# Shrinkage of polishing-head offsets: response to sample size, scatter and correlation

## Statement

A polishing head processes $n$ wafers with removal rates

$$y_j=\mu+a+e_j,\qquad j=1,\dots,n .$$

The head offset $a$ is random, is common to the $n$ wafers, and has mean zero and variance $\sigma_A^2>0$. The wafer errors $e_j$ have mean zero and variance $\sigma_E^2>0$, and are uncorrelated with $a$ and with one another. The process mean $\mu$ and both variances are known. Let $\bar y$ be the head's sample mean and $v=\sigma_E^2/n$ the variance of its mean error.

Among predictors linear in the $y_j$, with a constant term allowed, the one of least mean squared error, averaged over heads and wafers, is

$$\hat a=k(\bar y-\mu),\qquad k=\frac{\sigma_A^2}{\sigma_A^2+v}=\frac{n\sigma_A^2}{n\sigma_A^2+\sigma_E^2}. \tag{1}$$

Its mean squared error is

$$M=\frac{\sigma_A^2\sigma_E^2}{n\sigma_A^2+\sigma_E^2}=(1-k)\sigma_A^2=kv. \tag{2}$$

Since $0<k<1$, $M$ lies below both $\sigma_A^2$, the error of predicting zero, and $v$, the error of using the raw deviation $\bar y-\mu$.

## Question

A model polisher has assumed standard deviations $\sigma_A$ = 1.5 Å/s and $\sigma_E$ = 2 Å/s. Its process mean is 100 Å/s, and one head averages 103 Å/s over 4 wafers. With $\bar y$ held fixed, how do the weight, the predicted offset and the mean squared error respond to each change, made separately?

1. The number of wafers doubles.
2. The wafer scatter $\sigma_E$ doubles.
3. The head spread $\sigma_A$ doubles.
4. The wafer scatter doubles, but the old weight is kept.
5. The errors of every pair of wafers on the head acquire an assumed correlation $\rho$ = 0.25.

## Answer by reasoning

Equations (1) and (2) give $1/M=1/\sigma_A^2+1/v$. The precision $1/\sigma_A^2$ of the head population and the precision $1/v$ of the data add, and $k$ is the data's share. Primes mark changed values. Multiplying $1/v$ by $c$ gives

$$\frac{k'}{k}=\frac{c}{1-k+ck},\qquad \frac{M'}{M}=\frac{1}{1-k+ck}, \tag{3}$$

whereas multiplying $\sigma_A^2$ by $c$ gives

$$\frac{k'}{k}=\frac{M'}{M}=\frac{c}{1-k+ck}. \tag{4}$$

Because $\bar y>\mu$, the predicted offset rises and falls with the weight.

1. **More wafers** ($c=2$ in Eq. 3). The weight rises. The error falls by less than half, because the population's precision is unchanged.
2. **More scatter** ($c=1/4$ in Eq. 3). The weight falls, and the error grows by a factor below four.
3. **More spread** ($c=4$ in Eq. 4). More of the deviation is attributed to the head. Weight and error rise by the same factor, which is below $1/k$ because $k'<1$.
4. **Old weight.** The prediction stays the same. The noise contributes the fraction $k$ of the baseline error, and this part quadruples. The error grows by $1+3k$, more than in case 2, where the weight is optimal.
5. **Correlation.** Averaging removes less noise: $v$ grows by $1+(n-1)\rho$. Equation (3), with $c$ the reciprocal of this factor, gives a lower weight and a larger error.

## Answer by calculation

| Case | Weight | Predicted offset (Å/s) | Root mean squared error (Å/s) | Mean squared error relative to baseline |
|---|---|---|---|---|
| Baseline | 0.692 | 2.08 | 0.832 | 1 |
| 1. More wafers | 0.818 | 2.45 | 0.640 | 0.591 |
| 2. More scatter | 0.360 | 1.08 | 1.20 | 2.08 |
| 3. More spread | 0.900 | 2.70 | 0.949 | 1.30 |
| 4. Old weight | 0.692 | 2.08 | 1.46 | 3.08 |
| 5. Correlation | 0.562 | 1.69 | 0.992 | 1.42 |

In this model the old weight does worse than predicting zero once $\sigma_E$ has grown by more than a factor of 2.06. With the correlation of case 5, no finite number of wafers restores the baseline error.

How much is lost by keeping the old weight when the scatter changes? The plot shows the root mean squared error as $\sigma_E$ is multiplied by a factor $f$ from its baseline of 2 Å/s, with $\sigma_A$ = 1.5 Å/s, $n$ = 4 and uncorrelated errors. The optimal weight always does better than both the raw deviation and predicting zero, whereas the old weight matches it only at $f=1$ and its error crosses $\sigma_A$ at $f$ = 2.06.

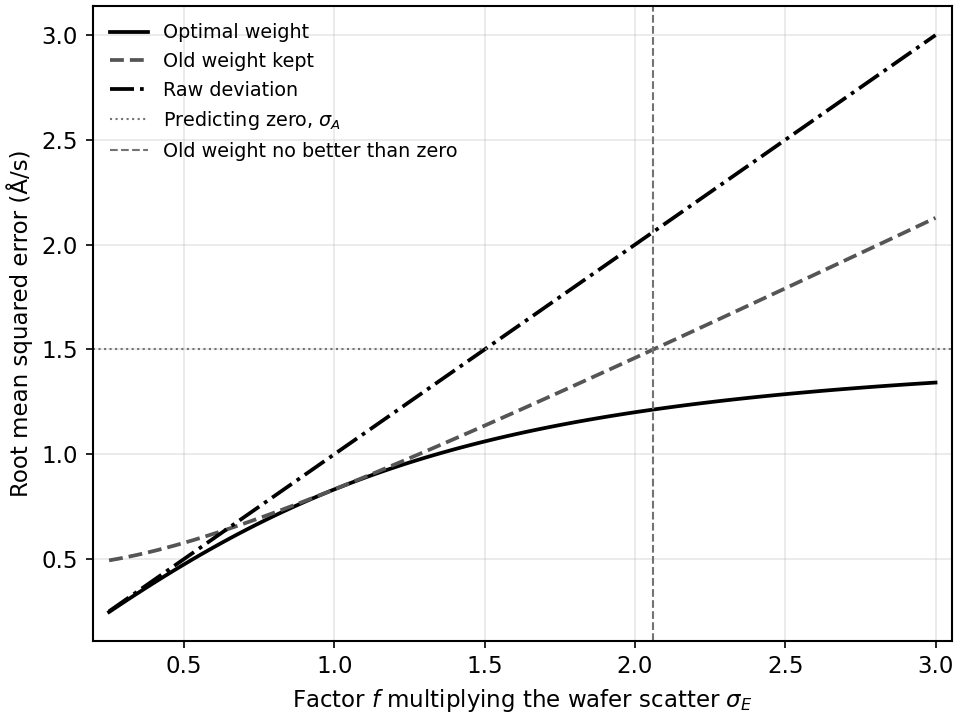

## Proof

**Best weight.** Allow a common error correlation $0\le\rho<1$. Write a general linear predictor as $b+\sum_j w_j(y_j-\mu)$, and put $w=\sum_j w_j$. Its error is $b-(1-w)a+\sum_j w_je_j$, with mean square

$$b^2+(1-w)^2\sigma_A^2+\sigma_E^2\Big[(1-\rho)\sum_j w_j^2+\rho w^2\Big].$$

At fixed $w$ this is least for $b=0$ and $w_j=w/n$, since $\sum_j w_j^2\ge w^2/n$ by the Cauchy–Schwarz inequality. With $v=\sigma_E^2[1+(n-1)\rho]/n$ there remains

$$L(w)=(1-w)^2\sigma_A^2+w^2v=\frac{\sigma_A^2v}{\sigma_A^2+v}+(\sigma_A^2+v)\left(w-\frac{\sigma_A^2}{\sigma_A^2+v}\right)^2. \tag{5}$$

The minimum lies at $w=k=\sigma_A^2/(\sigma_A^2+v)$ and equals $(1-k)\sigma_A^2=kv$. Setting $\rho=0$ gives Eqs. (1) and (2).

**Response factors.** The two precisions are $1/\sigma_A^2=(1-k)/M$ and $1/v=k/M$. Multiplying the second by $c$, or dividing the first by $c$, and adding gives $1/M'$. Then $k'=M'/v'$ completes Eqs. (3) and (4).

**Old weight.** If $\sigma_E$ grows by a factor $f$ while $w$ stays at $k$, Eq. (5) gives

$$L=(1-k)^2\sigma_A^2+f^2k^2v=(1-k+f^2k)M .$$

This exceeds $\sigma_A^2=M/(1-k)$ when $f>\sqrt{(2-k)/(1-k)}$.

**Correlation floor.** As $n$ grows, $v$ decreases toward $\rho\sigma_E^2$, so $M$ approaches

$$M_\infty=\frac{\sigma_A^2\,\rho\sigma_E^2}{\sigma_A^2+\rho\sigma_E^2}$$

from above. In case 5, $\rho$ is the reciprocal of the baseline wafer count, so $\rho\sigma_E^2$ equals the baseline $v$ and $M_\infty$ equals the baseline error.